Question: How close to zero must the hydrogen be in a vacuum anneal?

I start with a Si/SiO₂ interface whose Pb centres (silicon dangling bonds) are all capped with hydrogen. I anneal it at 600 °C for 1800 s in vacuum, with a residual H₂ pressure of 10⁻⁴ Pa. Hydrogen passivates the centres and heat frees them again. May I set the H₂ concentration to zero? What should it be small compared with, what are the leading corrections, and what changes if I vary the pressure, time or temperature?

Answer

Compare the H₂ concentration h with h* = k_d/k_f, the dissociation rate constant divided by the passivation rate constant. For your fully capped start, setting h = 0 overestimates the active fraction by less than h/h* at any time. The fraction that stays capped is more sensitive: it stops decaying at a floor set by h.

1. The model

Take N identical, independent sites per unit area. A fraction f is active (bare Pb) and a fraction 1 − f is capped (PbH). Two reactions operate:

Pb + H₂ → PbH + H, at rate k_f h per active site,
PbH → Pb + H, at rate k_d per capped site.

Assume that the temperature T and the concentration h at the interface are constant, and that released atomic H is removed before it reacts with any site. Under these premises

df/dt = k_d(1 − f) − k_f h f.

This equation is linear. With f = f₀ at t = 0 its solution is

f = f∞ + (f₀ − f∞) exp(−Γt),   (1)

Γ = k_f h + k_d,   f∞ = k_d/(k_f h + k_d).

The sum of the two rates fixes the speed of relaxation, and their ratio fixes the steady state.

2. Dimensional analysis

The site density N does not appear in the rate equation. Besides f₀, the result depends on t (s), k_d (s⁻¹), k_f (cm³/s) and h (cm⁻³). These four quantities contain two independent dimensions, so Buckingham's theorem leaves two groups:

τ = k_d t,   r = k_f h/k_d = h/h*.

The equation becomes df/dτ = 1 − (1 + r)f, with f∞ = 1/(1 + r). For your start, f₀ = 0,

f = [1 − exp(−(1 + r)τ)]/(1 + r).   (2)

Equivalently, f is the integral of exp(−(1 + r)u) over u from 0 to τ. Sections 3 and 4 use this start.

3. Short and long times

For (1 + r)τ ≪ 1, expanding the exponential gives

f = τ − (1 + r)τ²/2 + O(τ³).

The initial slope does not depend on h. Hydrogen enters at second order, because a site must first dissociate before it can be capped again.

For (1 + r)τ ≫ 1, f approaches the plateau 1/(1 + r), with a relative deficit exp(−(1 + r)τ). The initial tangent f = τ meets the plateau at τ = 1/(1 + r), so the crossover time is t = 1/Γ. Adding hydrogen shortens this time by lowering the plateau while leaving the initial slope unchanged.

4. Little hydrogen, r ≪ 1

Expand exp(−ru) = 1 − ru + … in the integral form of (2) and integrate term by term:

f = 1 − exp(−τ) − r[1 − (1 + τ)exp(−τ)] + O(r²).   (3)

The first two terms are the result for h = 0. The full error made by keeping just those two is the integral of exp(−u)[1 − exp(−ru)] from 0 to τ. Its integrand is positive, so the error grows with time towards r/(1 + r), which is less than r. This proves the bound stated at the start.

Now look at the capped fraction:

1 − f = [r + exp(−(1 + r)τ)]/(1 + r).

Its ratio to the h = 0 value exp(−τ) is [r exp(τ) + exp(−rτ)]/(1 + r), which grows without bound for any r > 0. The constant and decaying terms in the capped fraction are equal at

τ_x = ln(1/r)/(1 + r) ≈ ln(1/r).

Beyond this second crossover the capped fraction levels off at r/(1 + r). A better vacuum lowers that floor nearly in proportion to h, but postpones its arrival logarithmically.

5. Much hydrogen, r ≫ 1

Here the natural time variable is σ = rτ = k_f h t. With ε = 1/r, equation (1) for any f₀ reads

f = f₀ exp(−(1 + ε)σ) + [ε/(1 + ε)][1 − exp(−(1 + ε)σ)].

Expanding at fixed σ,

f = f₀ exp(−σ) + ε[1 − (1 + f₀σ)exp(−σ)] + O(ε²).

The leading term is pure passivation. Dissociation leaves an active residue f∞ = 1/r − 1/r² + …, which falls as h*/h. The steady state crosses over between the two hydrogen regimes at r = 1, where f∞ = 1/2 and Γ = 2k_d.

For f₀ = 0 there are thus three regions:

f ≈ τ, limited by time, for τ ≪ 1/(1 + r);
f ≈ 1, limited by the number of sites, for r ≪ 1 and τ ≫ 1;
f ≈ 1/r, limited by repassivation, for r ≫ 1 and τ ≫ 1/r.

Equating these in pairs gives the boundaries τ = 1, r = 1 and rτ = 1, which meet at τ = r = 1.

6. Numbers for your anneal

Take Arrhenius laws with constant prefactors, k_B being Boltzmann's constant:

k_f = A_f exp(−E_f/(k_B T)),   k_d = A_d exp(−E_d/(k_B T)).

I assume A_f = 10⁻⁶ cm³/s, E_f = 1.7 eV, A_d = 10¹² s⁻¹, E_d = 2.6 eV and N = 10¹² cm⁻². I also take h to be a fixed fraction S of the ideal-gas concentration at H₂ pressure p, so h = Sp/(k_B T), with an assumed S = 0.03. All results below belong to this model interface.

At T = 873.15 K, k_f = 1.54 × 10⁻¹⁶ cm³/s and k_d = 9.84 × 10⁻⁴ s⁻¹. The crossover concentration is h* = 6.39 × 10¹² cm⁻³, corresponding to a pressure p* = 2.57 Pa. Your vacuum gives h = 2.49 × 10⁸ cm⁻³, so r = 3.90 × 10⁻⁵, and your anneal time gives τ = 1.77.

Equation (2) yields f = 0.830, or 8.30 × 10¹¹ active centres per cm². The hydrogen correction in (3) lowers f by 2.06 × 10⁻⁵. The floor of the capped fraction takes over after 1.03 × 10⁴ s, longer than your anneal.

The H₂ pressure p is varied in the figure, which shows the active fraction left by an anneal of 1800 s at 600 °C. For p ≪ p*, and so for your vacuum, equation (2) is indistinguishable from the h = 0 value 0.830, and it lies below the steady state because the anneal time is limited. As p passes through p* = 2.57 Pa, repassivation pulls f down onto the steady state 1/(1 + r).

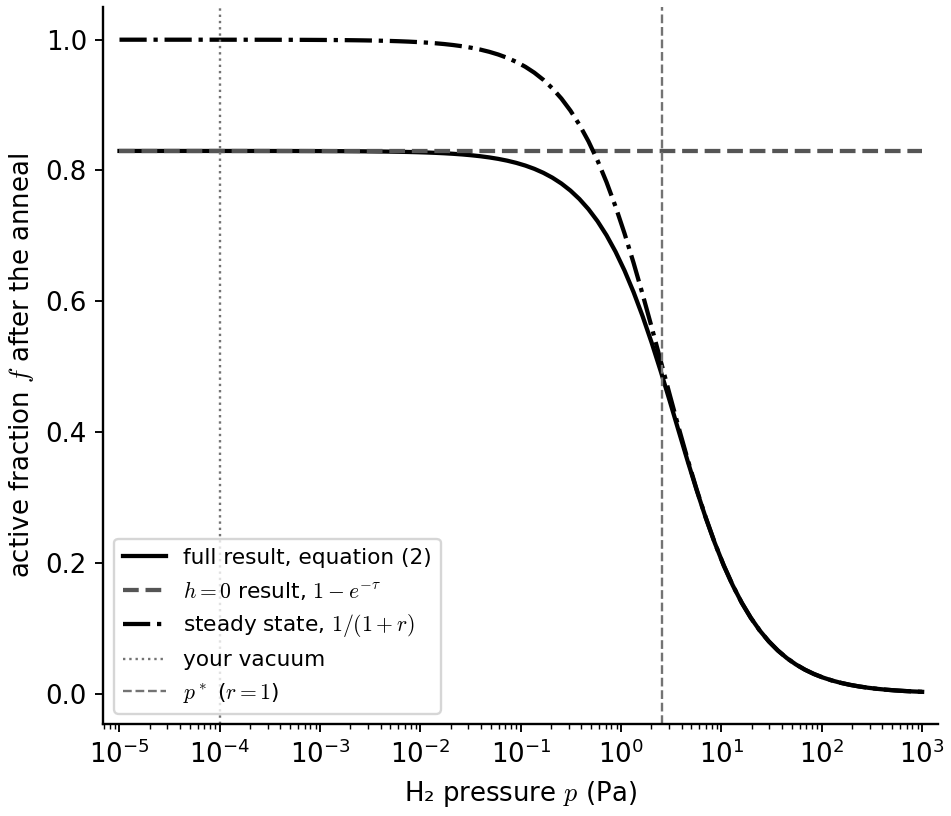

At the same temperature and duration, other pressures give:

p = 0.1 Pa: r = 0.0390, 1/Γ = 978 s, f∞ = 0.962, f = 0.810
p = p*: r = 1, 1/Γ = 508 s, f∞ = 1/2, f = 0.486
p = 100 Pa: r = 39.0, 1/Γ = 25.4 s, f∞ = 0.0250, f = 0.0250

7. Low and high temperature

Vary T at fixed h and t. There is one crossover for each dimensionless group.

The kinetic crossover, (1 + r)τ = 1, reduces to τ = 1 for r ≪ 1. It then lies at

T_k = E_d/[k_B ln(A_d t)],

provided A_d t > 1 and r ≪ 1 at T_k, as in your vacuum. Since d(ln τ)/dT = E_d/(k_B T²), τ changes there by a factor e over a width w = k_B T_k²/E_d, to first order in T − T_k. The model gives T_k = 586 °C and w = 24.5 K. Your anneal lies less than one width above T_k, which is why depassivation is incomplete even though r ≪ 1.

The steady-state crossover follows from

r = r₀ exp(ΔE/(k_B T)),   r₀ = A_f h/A_d,   ΔE = E_d − E_f > 0.

At low temperature r is large, and f∞ ≈ exp(−ΔE/(k_B T))/r₀, with relative correction −1/r. For k_B T ≫ ΔE, expanding the exponential gives

f∞ = 1/(1 + r₀) − [r₀/(1 + r₀)²] ΔE/(k_B T) + ….

If r₀ < 1, the steady state passes through 1/2 at

T* = ΔE/[k_B ln(1/r₀)],

with slope df∞/dT = ΔE/(4k_B T*²). Differentiating ln Γ with respect to −1/(k_B T) gives the apparent activation energy of relaxation,

E_app = f∞E_d + (1 − f∞)E_f,

which moves from E_f towards E_d as T rises through T*.

For your h, T* = 199 °C. Below it the steady state is mostly capped, but the relaxation time at T* is already 2.78 × 10¹⁵ s.

To bound repassivation during cooling, let the rate constants follow the falling temperature at fixed h. Then df/dt ≥ −k_f h f, and k_f is largest at the anneal temperature. Over a cooling time t_c, the relative loss of active centres is therefore at most k_f h t_c, with k_f taken at 600 °C. For t_c = 3600 s this bound is 1.38 × 10⁻⁴, so the active centres created in the anneal survive the cooling.